HOW THE DIRECT-VALLEY SHARE OF GERMANIUM RESPONDS TO A CHANGE

The question

Unstrained germanium at 300 K has its Γ conduction minimum placed 136 meV above its L minima. The conduction electrons are in thermal equilibrium and occupy these two kinds of valley. One condition is changed at a time, and the rest stay fixed. In which direction, and by what factor, does the share of electrons in the Γ valley move in each case?

(a) The offset falls by 30 meV.
(b) The offset falls to zero.
(c) The offset is replaced by the difference of two compiled gaps.
(d) The temperature rises to 350 K.
(e) The electron density doubles from 1.0 × 10¹⁶ cm⁻³.
(f) The electron density rises from the same start to 3.0 × 10¹⁹ cm⁻³.

Cover the text below each "Predict" until you have written down a sign and a rough size.

Conventions and model

Δ = E_Γ − E_L is the valley offset, positive when L lies lower. T is the temperature, k the Boltzmann constant, μ the common chemical potential and q a wave vector measured from a valley minimum. Two quantities describe the distribution:

R = n_Γ/n_L, the ratio of the two densities
s = n_Γ/(n_Γ + n_L), the share of the Γ valley

The valleys are parabolic. The Γ valley has the assumed isotropic mass m_Γ = 0.04 m_e. Each L valley has the assumed longitudinal mass m_l = 1.6 m_e and the assumed transverse mass m_t = 0.08 m_e, where m_e is the free-electron mass. The shares computed below are therefore those of this model. Masses stay fixed in every change.

Step 1: count the states

For a valley with principal masses m₁, m₂, m₃ the energy is

E = E_min + (ħ²/2)(q₁²/m₁ + q₂²/m₂ + q₃²/m₃).

Nondegenerate electrons occupy a state with probability exp(−(E − μ)/kT). With the integrals extended over all q, each direction contributes

(1/2π) ∫ exp(−ħ²q²/(2mkT)) dq = √(mkT/(2πħ²)).

The product of three such factors, doubled for spin, gives the density in one valley:

n = 2 (m₁m₂m₃)^(1/2) (kT/(2πħ²))^(3/2) exp((μ − E_min)/kT).

Predict: the Brillouin zone has eight L points, one at the centre of each hexagonal face. How many complete L valleys must be counted?

Opposite faces are joined by a reciprocal lattice vector, so their centres are the same point. Four distinct valleys remain. Their combined density takes the one-valley isotropic form if a mass m_dL is defined by

m_dL^(3/2) = 4 m_t m_l^(1/2), or m_dL = (16 m_l m_t²)^(1/3).

Here m_dL = 0.547 m_e. The factor 4 is already inside this mass and must not be applied again.

Step 2: form the ratio and the share

Dividing the two densities removes μ and the factor T^(3/2):

R = A exp(−Δ/kT), with A = (m_Γ/m_dL)^(3/2)
s = R/(1 + R)

The starting values are kT = 25.9 meV, Δ/kT = 5.26 and A = 0.0198. They give R = 1.03 × 10⁻⁴ and s = 1.03 × 10⁻⁴, which is one electron in 9750.

The share has a direct meaning for light emission. Let w be the probability per unit time that a Γ electron recombines by direct photon emission. At total electron density n the direct emission rate per volume is w n s. With all electrons in Γ and the same w it would be w n. The share s is thus the factor by which the L valleys reduce direct emission at fixed n and w.

Step 3: a rule for every change

Let a change multiply R by F. The new share is s′ = FR/(1 + FR). Inserting R = s/(1 − s) gives

s′/s = F/(1 + (F − 1)s).

Since s grows with R, the share rises if F > 1, falls if F < 1 and stays put if F = 1. Each case now reduces to finding F.

(a) The offset falls by 30 meV

Predict: does the share rise or fall, and is the factor larger or smaller than e?

Reasoning. A lower Γ valley costs less thermal energy to reach, so the share rises. A reduction by D multiplies R by F = exp(D/kT). The reduction is larger than kT, so F is larger than e.

Calculation. F = 3.19, and the rule gives s′/s = 3.19. The share becomes 3.27 × 10⁻⁴.

(b) The offset falls to zero

Predict: with all minima at the same energy, do the electrons divide equally between Γ and L?

Reasoning. The share rises further, but equal energy does not mean equal numbers of states. At Δ = 0 the exponential is 1 and R = A. The light Γ mass and the four L valleys keep A well below 1, so most electrons stay in L.

Calculation. The share is A/(1 + A) = 1.94 %. The ratio R has grown by F = 193, the share by 189. The second factor is smaller because the denominator 1 + (F − 1)s has moved away from 1.

What offset would give an equal division? Setting R = 1 gives Δ = kT ln A, which is negative because A < 1. In this model, with Boltzmann statistics, the Γ minimum must lie 101 meV below the L minima.

(c) The offset comes from compiled gaps

The compiled fundamental gap is 0.66 eV at 300 K (Wing 2021), and the compiled direct gap is 0.8 eV at room temperature (Waroquiers 2013). Both are taken from the valence maximum at Γ, the first to L and the second to the Γ conduction minimum. Their difference is an offset of 140 meV.

Predict: the offset has moved by 4 meV. Is the relative change of the share the same as the relative change of the offset?

Reasoning. The offset is larger, so the share falls. The exponential compares the shift with kT, not with Δ. Because kT is smaller than Δ, the relative response of the share is the stronger one.

Calculation. The offset rises by 2.94 %, while the share falls by 14.3 %. For a small shift dΔ the rule becomes ds/s = −(1 − s) dΔ/kT, which shows the same comparison.

(d) The temperature rises to 350 K

The offset is held at 136 meV, so this case isolates the thermal occupation.

Predict: the number of thermally accessible states grows as T^(3/2) in each valley. Does that growth help Γ or L?

Reasoning. It helps neither, because the factor T^(3/2) is common to both and cancels in R. What remains is the exponential, whose exponent Δ/kT shrinks as T grows. The share rises. The new exponent is smaller by the fraction 1 − T/T′, where T′ is the new temperature. This fraction is 1/7. Since Δ/kT started below 7, the exponent drops by less than 1, and F lies between 1 and e.

Calculation.

F = exp[(Δ/kT)(1 − T/T′)] = 2.12

The share grows by the factor 2.12, to 2.18 × 10⁻⁴.

Predict: which reduction of the offset at the original temperature would have the same effect?

Equating exp(D/kT) with F gives D = Δ(1 − T/T′) = 19.4 meV. This is less than the reduction in case (a), in agreement with the smaller factor found here.

(e) The density doubles

Predict: twice as many electrons are present. Does a larger fraction spill over into Γ?

Reasoning. Adding electrons raises μ. In the nondegenerate formula this multiplies n_Γ and n_L by the same factor, so F = 1. The share does not change. At fixed w the direct emission rate w n s doubles, because n doubles.

Calculation. The step to check is the Boltzmann occupation. With y = (E − μ)/kT, the Fermi–Dirac occupation is 1/(exp(y) + 1). The Boltzmann value exp(−y) exceeds it by the relative amount exp(−y), which is at most z = exp((μ − E_L)/kT) for energies at or above E_L. Define

N_L = 2 (m_dL kT/(2πħ²))^(3/2) = 1.02 × 10¹⁹ cm⁻³.

The Boltzmann density then gives z = n/(N_L(1 + R)). After doubling, z = 0.00197, which is below one percent.

(f) The density rises to 3.0 × 10¹⁹ cm⁻³

Now n exceeds N_L, and the Boltzmann occupation must be replaced. Offset and masses are still held fixed.

Predict: the L valleys fill first. Does the Pauli principle raise or lower the Γ share?

Reasoning. Let η = (μ − E_L)/kT and δ = Δ/kT. For parabolic valleys the density of states grows as the square root of the energy above the minimum, and the exponential is replaced by the integral

J(η) = (2/√π) ∫₀^∞ √x dx/(exp(x − η) + 1).

The ratio becomes R = A J(η − δ)/J(η). To find the sign, write

exp(−η) J(η) = (2/√π) ∫₀^∞ √x dx/(exp(x) + exp(η)).

The right side falls as η grows. It is therefore larger at η − δ than at η, which gives J(η − δ)/J(η) > exp(−δ). The share is above its Boltzmann value: filled states in L block further electrons more strongly than those in Γ do.

Calculation. The total density fixes η through

n = N_L [J(η) + A J(η − δ)].

Its solution is η = 2.09, so μ lies 54.0 meV above the L minima. The share becomes 2.76 × 10⁻⁴, which is 2.69 times the starting value. A bound confirms the size: exp(−η)J(η) is below 1 for every η, so R can exceed its Boltzmann value by at most exp(η)/J(η) = 2.73.

The electron density n is varied in the plot at T = 300 K and Δ = 136 meV with the masses fixed, and the Γ share is shown relative to its Boltzmann value. The Fermi–Dirac curve stays close to the Boltzmann line at low density, has left it visibly by n = N_L and climbs steeply beyond.

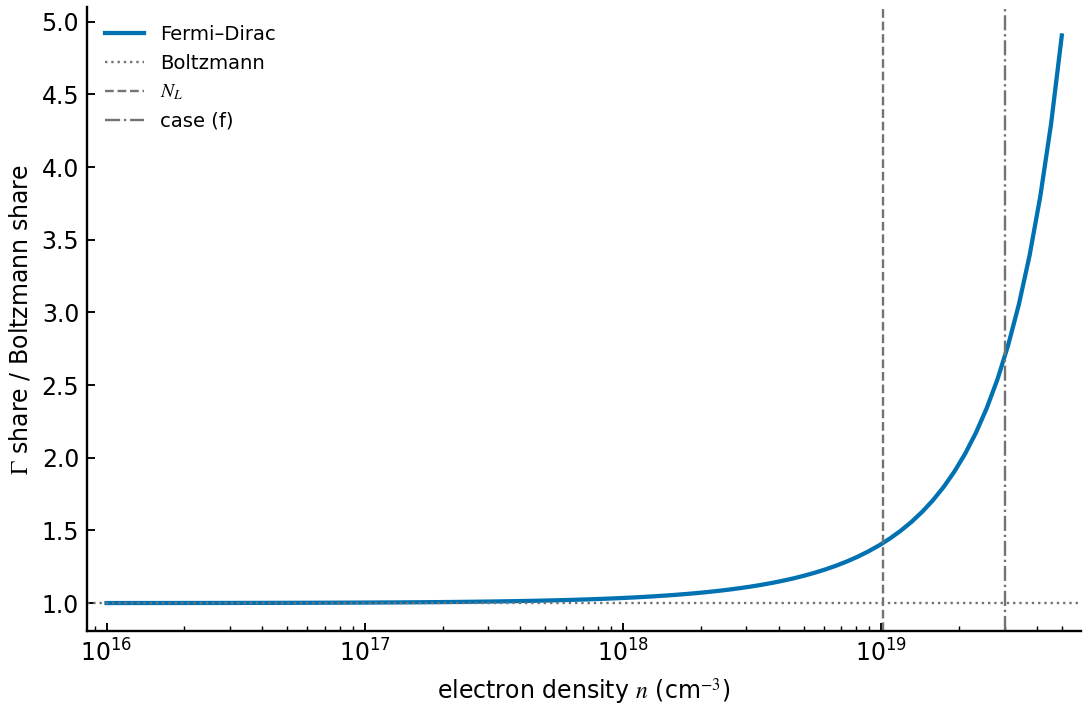

Summary of the responses

Factor by which the share is multiplied, in the model:

(a) offset lowered by 30 meV: 3.19
(b) offset lowered to zero: 189
(c) offset from compiled gaps: 0.857
(d) temperature raised to 350 K: 2.12
(e) density doubled, Boltzmann statistics: 1
(f) density raised to 3.0 × 10¹⁹ cm⁻³, Fermi–Dirac statistics: 2.69

Cases (a) to (d) act through the exponent Δ/kT. In case (e), Boltzmann statistics multiplies both valley densities by the same factor, so the share does not change. Case (f) changes the share through the filling of the L states.